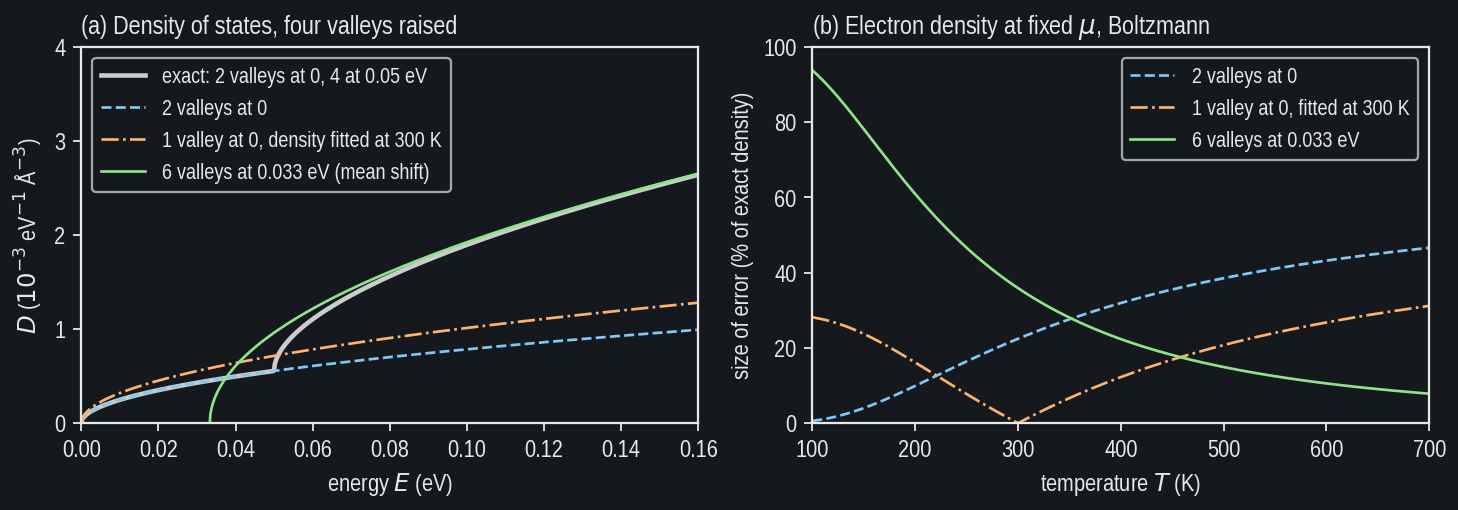

The "exact" band has six parabolic valleys with roughly silicon's masses. Four of them are lifted rigidly by $\Delta=0.05$ eV, whereas in unstrained silicon all six are level. Three simpler bands try to reproduce its electron density at a fixed chemical potential $\mu$. Errors in panel (b) are relative to this parabolic model, not to measured silicon.

**1. Which simple band would you choose in a cold, a moderate and a hot sample?**

Follow the lowest curve in panel (b) from left to right. It is first blue, then orange, then green, and the two changes of colour mark the temperatures at which to switch.

Each choice suits a different population. In the cold, almost every electron sits in the two low valleys, so dropping the other four costs little. When $kT$ is well above $\Delta$, all six valleys matter, and their average position becomes a good summary. In between, a single valley with an adjusted strength does best, because its density was matched at 300 K.

The blue error also has a direct meaning: it is the fraction of electrons living in the raised valleys, since those are exactly the ones the blue band omits. Near 520 K it reaches about 40%, so the raised and low populations stand in the ratio $0.40/0.60=2/3$. There are twice as many raised valleys, so each holds one third as many electrons as a low one. Setting $e^{-\Delta/kT}=1/3$ with $kT\approx0.045$ eV gives $\Delta\approx0.049$ eV, close to the step built into the band.

**2. Can panel (a) predict where the orange error levels off in the cold?**

Yes. The orange and blue densities of states are both proportional to $\sqrt E$, so their ratio is the same at every energy. Read it at the right edge of panel (a), where the curves are furthest apart: about $1.28/0.99\approx1.29$.

At low temperature the blue band is essentially exact, so the orange band must overcount by about 29%. The orange curve in panel (b) is indeed flattening towards that level at its left end.

The fit at 300 K made one valley as strong as about $2\times1.29\approx2.6$ low valleys. That strength includes a contribution from the raised valleys, but places it at $E=0$, where cooling cannot remove it. Above 300 K the same fixed strength is too small. The signed error therefore passes through zero at 300 K, and plotting only its size folds the line into a sharp V.

**3. Over most of panel (a) the green curve lies on or above the grey one. Does the green band therefore give too many electrons?**

It gives too few, at every temperature. The density of states has to be weighted by occupation, and the Boltzmann factor $e^{-E/kT}$ favours the region at the far left, where grey has states and green has none.

Heating cannot reverse the sign. A valley whose bottom lies at energy $\varepsilon$ contributes electrons in proportion to $e^{-\varepsilon/kT}$. This function is convex, so its average over the six valleys exceeds its value at the average bottom, $2\Delta/3$:

$$\frac{2+4e^{-\Delta/kT}}{6}>e^{-2\Delta/3kT}.$$

The surplus of green states at higher energy reduces the shortage but never cancels it at finite temperature.

**4. How quickly does the green band improve on heating?**

The mean shift captures the first-order effect of moving the valleys. What it misses is their spread, which enters at second order. The variance of the six valley bottoms is

$$\frac13\cdot\frac23\,\Delta^2=\frac{2\Delta^2}{9},$$

and half of this, divided by $(kT)^2$, gives the leading relative error:

$$\text{error}\approx\frac{\Delta^2}{9(kT)^2}.$$

At 700 K, $kT=0.0603$ eV, and the estimate is 7.6%. Compare it with the right end of the green curve.

The formula also says that doubling the temperature should divide the error by four. Between 350 and 700 K the drawn curve falls from about 28% to 8%, a factor of 3.5. The trend is right, but at 350 K $\Delta$ is still larger than $kT$, so higher orders remain visible.

**5. At each switching temperature from question 1, two bands have errors of equal size. Would averaging their predicted densities help?**

At the first switch it helps completely; at the second, not at all. The difference lies in the signs, which panel (b) hides.

Where blue and orange cross, blue undercounts because it lacks four valleys, while orange overcounts because the crossing lies below 300 K. Equal errors of opposite sign cancel, so the average of the two densities is exact at that temperature. This also fixes the height of the crossing. In units of one low valley's density, the predictions are 2 and about 2.58, so the exact value there must be 2.29, and each prediction misses by $0.29/2.29\approx13\%$.

Where orange and green cross, the temperature is above 300 K and both bands undercount. They predict the same density, and averaging two identical numbers leaves the error untouched. The crossing of blue and green is of this second kind too. Of the three crossings in panel (b), only one joins an overestimate to an underestimate.